# Spin densities fix the state but not the field: limits and scales in hydrogen

## What the theorem proves

**Student:** Without a magnetic field, the density determines the potential up to a constant. With a field I add the spin density, so I expect to recover the field too.

**Lecturer:** You recover the state, but the field does not follow. Take $N$ nonrelativistic electrons, fixed nuclei, SI units and a spin $g$ factor of 2. Let the field couple to the spins alone:

$$\hat H=\hat K+\hat W+\sum_{i=1}^N\left[v(\mathbf r_i)+\mathbf b(\mathbf r_i)\cdot\boldsymbol\sigma_i\right],\qquad \mathbf b=\mu_B\mathbf B .$$

Here $\hat K$ is the kinetic energy, $\hat W$ the electron repulsion, $\mu_B$ the Bohr magneton and $\boldsymbol\sigma$ the vector of Pauli matrices. We impose no Maxwell equations on $\mathbf b$, and we take all energy integrals to be finite. Define

$$n(\mathbf r)=\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\Big\rangle,\qquad \mathbf m(\mathbf r)=\Big\langle\sum_i\boldsymbol\sigma_i\,\delta(\mathbf r-\mathbf r_i)\Big\rangle .$$

The magnetic moment density is then $-\mu_B\mathbf m$, and a normalised state has the energy

$$\langle\hat H\rangle=\langle\hat K+\hat W\rangle+\int(vn+\mathbf b\cdot\mathbf m)\,d^3r .$$

Let $\hat H$ and $\hat H'$ differ in $(v,\mathbf b)$ and nothing else. Let their non-degenerate ground states $\Psi$ and $\Psi'$, with energies $E$ and $E'$, share $n$ and $\mathbf m$. Write $\Delta v=v'-v$ and $\Delta\mathbf b=\mathbf b'-\mathbf b$. If the states differ by more than a phase, the Rayleigh–Ritz principle gives two strict inequalities:

$$E'<E+\int(\Delta v\,n+\Delta\mathbf b\cdot\mathbf m)\,d^3r,$$

$$E<E'-\int(\Delta v\,n+\Delta\mathbf b\cdot\mathbf m)\,d^3r .$$

Their sum is the contradiction $E+E'<E+E'$, so the two states are the same. This is the theorem of von Barth and Hedin and of Rajagopal and Callaway.

**Student:** A contradiction is not yet a functional.

**Lecturer:** Consider the pairs $(n,\mathbf m)$ that come from non-degenerate ground states. Each pair now fixes its state, so on this set

$$F[n,\mathbf m]=\langle\Psi[n,\mathbf m]|\hat K+\hat W|\Psi[n,\mathbf m]\rangle$$

is well defined. For a Hamiltonian with a non-degenerate ground state, Rayleigh–Ritz then gives

$$E=\min_{n,\mathbf m}\left\{F[n,\mathbf m]+\int(vn+\mathbf b\cdot\mathbf m)\,d^3r\right\},$$

with the minimum over that set attained at the ground-state pair.

**Student:** Then subtract the two Schrödinger equations and divide by the wave function. That returns the potentials.

**Lecturer:** Try it for one electron with spinor $\psi$, writing $\Delta E=E'-E$:

$$\left[\Delta v-\Delta E+\Delta\mathbf b\cdot\boldsymbol\sigma\right]\psi=0 .$$

For $\Delta\mathbf b=0$ this forces $\Delta v=\Delta E$ wherever $\psi\neq0$. In general the bracket is a $2\times2$ matrix, and a nonzero matrix can annihilate a spinor. Its determinant must vanish, which says $(\Delta v-\Delta E)^2=|\Delta\mathbf b|^2$, but neither side has to be zero.

## One dimensionless parameter

**Student:** Show me an atom that uses this freedom.

**Lecturer:** Take one electron with $v=-Ze^2/(4\pi\varepsilon_0r)$ and a uniform $\mathbf b=b\,\mathbf e_z$, $b>0$. Hydrogen is $Z=1$; for scaling we let $Z$ be any positive number. The Hamiltonian contains three coefficients: $\hbar^2/m_e$, an energy times a length squared; $Ze^2/(4\pi\varepsilon_0)$, an energy times a length; and $b$, an energy. With two independent dimensions they form one length, one energy and one pure number:

$$a=\frac{a_0}{Z},\qquad \epsilon=\frac{\hbar^2}{m_ea^2}=Z^2E_h,\qquad \beta=\frac b\epsilon=\frac{B}{Z^2B_*}.$$

Here $a_0$ is the Bohr radius, $E_h$ the Hartree energy, and $B_*=E_h/\mu_B$ equals 4.70 × 10⁵ T. At fixed $B$, large $Z$ is therefore the weak-field limit and small $Z$ the strong-field limit. With $\rho=r/a$,

$$\frac{\hat H}{\epsilon}=-\frac12\nabla_\rho^2-\frac1\rho+\beta\sigma_z .$$

Space and spin separate, and the bound levels are $-\epsilon/(2k^2)\pm b$ with $k=1,2,\dots$ The ground state is the 1s orbital with spin down:

$$n=\frac{e^{-2\rho}}{\pi a^3},\qquad \mathbf m=-n\,\mathbf e_z,\qquad E=-\frac\epsilon2-b .$$

Neither density contains $b$. All positive field strengths share one state.

**Student:** Surely that is first-order perturbation theory, and a strong field brings corrections.

**Lecturer:** We solved this Hamiltonian for every $\beta>0$, so there are none. What changes with $\beta$ is the lowest excitation. A spin flip costs $2b$ and a promotion to $k=2$ costs $3\epsilon/8$, so the gap is

$$G=\epsilon\,\min\left(2\beta,\tfrac38\right).$$

It is positive, as the theorem requires, and it crosses from linear growth to a constant at $\beta=3/16$. In hydrogen that is 8.81 × 10⁴ T.

For our working example take hydrogen at 10 T. Then $a$ is 52.9 pm, $\epsilon$ is 27.2 eV, $b$ is 0.579 meV and $\beta$ is 2.13 × 10⁻⁵.

## How sharp is the minimum?

**Student:** With so small a $\beta$, how can minimising the energy locate $\mathbf m$?

**Lecturer:** Test it on the family

$$n_\zeta=\frac{\zeta^3e^{-2\zeta\rho}}{\pi a^3},\qquad \mathbf m=-n_\zeta\,(\sin\theta,0,\cos\theta),$$

with $\zeta>0$ and $0\le\theta\le\pi$. Each member is the non-degenerate ground state for a charge $\zeta Z$ in a tilted uniform field, so it lies in the domain of $F$. Its kinetic energy is $F=\epsilon\zeta^2/2$. In our atom its Coulomb energy is $-\epsilon\zeta$ and its Zeeman energy is $-b\cos\theta$. Hence

$$E(\zeta,\theta)-E=\frac\epsilon2(\zeta-1)^2+b\,(1-\cos\theta).$$

The minimum lies at $\zeta=1$, $\theta=0$, with curvatures $\epsilon$ and $b$. Within this family, an energy excess of at most $\eta<2b$ permits

$$|\zeta-1|\le\sqrt{\frac{2\eta}{\epsilon}},\qquad \theta\le2\arcsin\sqrt{\frac{\eta}{2b}}=\sqrt{\frac{2\eta}{b}}\left(1+\frac{\eta}{12b}+\dots\right).$$

For small $\eta$ the angular window is $\beta^{-1/2}$ times the radial one. In our example, a tolerance of 0.01 meV allows $|\zeta-1|$ up to 8.57 × 10⁻⁴ and $\theta$ up to 0.186 rad.

The crossover is $\eta=2b$, beyond which every spin direction passes. At $b=0$ all directions have the same energy, and the premise of non-degeneracy fails.

## What the densities reveal of a uniform field

**Student:** But a tilted field tilts $\mathbf m$. So the densities do know about the field.

**Lecturer:** They know its direction. Add a transverse component $b_x=tb$ with $t\ge0$. The spin lies antiparallel to the total field, so

$$\mathbf M=\int\mathbf m\,d^3r=-\frac{(t,0,1)}{\sqrt{1+t^2}},\qquad E=-\frac\epsilon2-b\sqrt{1+t^2}.$$

The binomial series gives the two regimes:

$$M_x=-t+\frac{t^3}{2}+O(t^5)\quad(t\ll1),$$

$$M_x=-1+\frac1{2t^2}+O(t^{-4})\quad(t\gg1).$$

The leading terms meet at $t=1$. The transverse response at $t=0$ is $\partial M_x/\partial b_x=-1/b$, which diverges as $b\to0$. The longitudinal response $\partial M_z/\partial b$ at $t=0$ is zero for every $b>0$. Multiplying the whole field by a positive number leaves $\mathbf M$ unchanged.

## How large a change can stay hidden?

**Student:** Then I lose one constant, the field strength, just as I lose a constant in $v$. That seems harmless.

**Lecturer:** You lose a whole function. Return to the field along $z$ and set

$$v'=v+u(\mathbf r),\qquad \mathbf b'=\left[b+u(\mathbf r)\right]\mathbf e_z .$$

Spin down feels $v'-b'_z=v-b$, as before. Spin up feels $v+b+2u$. The ground state and its energy are unchanged as long as the spin-up spectrum stays above $E$. Any $u\ge0$ satisfies this, because it cannot lower that spectrum.

**Student:** And an attractive $u$?

**Lecturer:** Choose $u=-\lambda\epsilon/(2\rho)$ with $\lambda>0$. Spin up now sees a nuclear charge $(1+\lambda)Z$, and its lowest level is $-\epsilon(1+\lambda)^2/2+b$. This lies above $-\epsilon/2-b$ when $(1+\lambda)^2<1+4\beta$, that is, for

$$\lambda<\lambda_c=\sqrt{1+4\beta}-1 .$$

At $\lambda_c$ the two levels are degenerate. Beyond it the ground state has spin up and length scale $a/(1+\lambda)$, so both densities jump. Expanding the root gives

$$\lambda_c=2\beta-2\beta^2+O(\beta^3)\quad(\beta\ll\tfrac14),$$

$$\lambda_c=2\sqrt\beta-1+\frac1{4\sqrt\beta}+O(\beta^{-3/2})\quad(\beta\gg\tfrac14).$$

**Student:** Why put the crossover at one quarter rather than at one?

**Lecturer:** The first is a binomial series in $4\beta$ and the second a binomial series in $1/(4\beta)$, so their ranges of convergence meet at $\beta=1/4$. There, too, the unperturbed spin-up 1s level $-\epsilon/2+b$ reaches the spin-down continuum edge $-b$. For hydrogen the field is 1.18 × 10⁵ T. The table compares $\lambda_c$ with the terms displayed above, using the series that converges at each field.

| $B$ (T) | $\beta$ | $G$ (eV) | $\lambda_c$ | Truncated series |
|---|---|---|---|---|
| 10 | 2.13 × 10⁻⁵ | 0.00116 | 4.254 × 10⁻⁵ | 4.254 × 10⁻⁵ (weak field) |
| 1.0 × 10⁴ | 0.0213 | 1.16 | 0.04168 | 0.04164 (weak field) |
| 1.0 × 10⁵ | 0.213 | 10.2 | 0.3605 | 0.3349 (weak field) |
| 1.0 × 10⁶ | 2.13 | 10.2 | 2.084 | 2.088 (strong field) |

For the dependence on $Z$, put $y=B/B_*$. The extra charge that can stay hidden is bounded by $Z\lambda_c=\sqrt{Z^2+4y}-Z$. This behaves as $2y/Z-2y^2/Z^3$ for large $Z$ and as $2\sqrt y-Z$ for small $Z$, with the crossover at $Z=2\sqrt y$.

How strong an attractive $u$ can stay hidden at a given field? The plot shows $\lambda_c$ against $\beta$, one curve for every $Z$: below it $n$ and $\mathbf m$ are unchanged, and above it the ground state has spin up. The threshold bends from the weak-field term $2\beta$ to the strong-field term $2\sqrt\beta$ and stays below both, with the vertical line at $\beta=1/4$ marking where the two series exchange convergence.

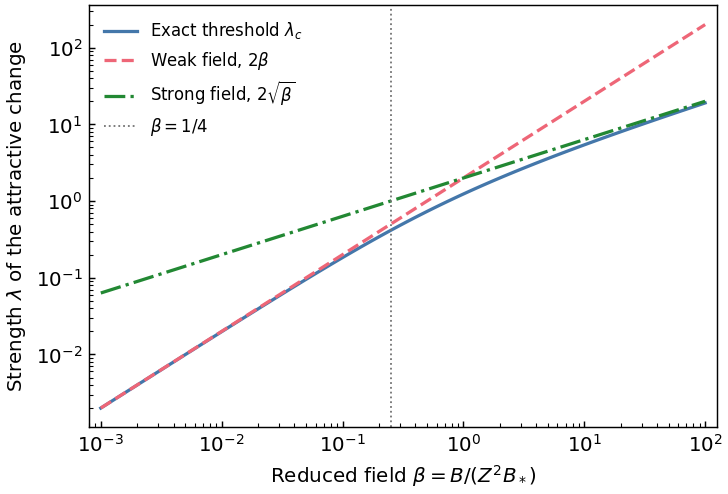

**Student:** In weak fields $\lambda_c$ tends to zero. So the hidden change becomes a small correction to the field.

**Lecturer:** The field tends to zero at the same rate. The new field $b'_z=\epsilon[\beta-\lambda/(2\rho)]$ is reversed inside the radius $\rho=\lambda/(2\beta)$. As $\lambda$ approaches $\lambda_c$, this radius approaches

$$\rho_0=\frac{2}{1+\sqrt{1+4\beta}},$$

which behaves as $1-\beta$ in weak fields and as $\beta^{-1/2}-1/(2\beta)$ in strong fields. Integrating $n$ over that sphere gives the enclosed probability

$$Q=1-e^{-2\rho_0}\left(1+2\rho_0+2\rho_0^2\right).$$

In our example $Q$ is 0.323. The field can be reversed over a region holding nearly that fraction of the electron while $n$ and $\mathbf m$ stay the same everywhere.

## Temperature

**Student:** At finite temperature both spins are populated. Doesn't their ratio measure the field?

**Lecturer:** It does. Take as a model the two 1s levels alone, in the uniform field, with Boltzmann weights at temperature $T$. With $\xi=b/(k_BT)$, the polarisation is

$$P=-M_z=\tanh\xi .$$

It behaves as $\xi-\xi^3/3$ for small $\xi$ and as $1-2e^{-2\xi}$ for large $\xi$. The leading terms meet at $\xi=1$, which in our example is 6.72 K. At any known $T>0$ you can invert the relation: $b=k_BT\,\operatorname{artanh}P$.

**Student:** Then I invert first and let $T$ go to zero afterwards.

**Lecturer:** Follow an error in $P$ through that limit. Differentiation at fixed $T$ gives

$$\frac{db}{b}=A\,dP,\qquad A=\frac{\cosh^2\xi}{\xi}.$$

For small $\xi$, $A\simeq1/\xi+\xi$. For large $\xi$, $A\simeq(e^{2\xi}+2)/(4\xi)$. Its minimum satisfies $2\xi\tanh\xi=1$, which gives $\xi=$ 0.772 and $A=$ 2.23.

In our example that optimum lies at 8.70 K. At 300 K the amplification is 44.7, and at 0.5 K it is 8.7 × 10⁹. It diverges as $T\to0$, where every positive field gives $P=1$. The limits also fail to commute: taking $T\to0$ before $b\to0^+$ gives $P=1$, and the opposite order gives $P=0$.

## The orbital coupling

**Student:** You dropped the vector potential at the start. What does that cost?

**Lecturer:** We can bound its effect on the energy. For the uniform field, the vector potential $\mathbf B\times\mathbf r/2$ adds

$$\frac{b\hat L_z}{\hbar}+\frac{e^2B^2r_\perp^2}{8m_e},$$

where $\hat L_z$ is the orbital angular momentum and $r_\perp$ the distance from the field axis. In the 1s orbital $\langle\hat L_z\rangle=0$ and $\langle r_\perp^2\rangle=2a^2$. With $\mu_B=e\hbar/(2m_e)$, the added expectation value is

$$\frac{e^2B^2a^2}{4m_e}=\frac{b^2}{\epsilon}=\beta b .$$

By Rayleigh–Ritz this is an upper bound on the shift of the ground-state energy. The spin still separates, and the diamagnetic inequality says that a vector potential cannot lower the ground-state energy of a spinless particle. The shift therefore lies between zero and $\beta b$.

In our example it is at most 1.23 × 10⁻⁸ eV, a fraction 2.13 × 10⁻⁵ of the Zeeman energy $b$. At $\beta=1/4$ the bound has grown to a quarter of $b$. The crossovers at $\beta=3/16$ and $\beta=1/4$, and the independence of the state from the field strength, were derived for the Hamiltonian with spin coupling alone and are results for that model.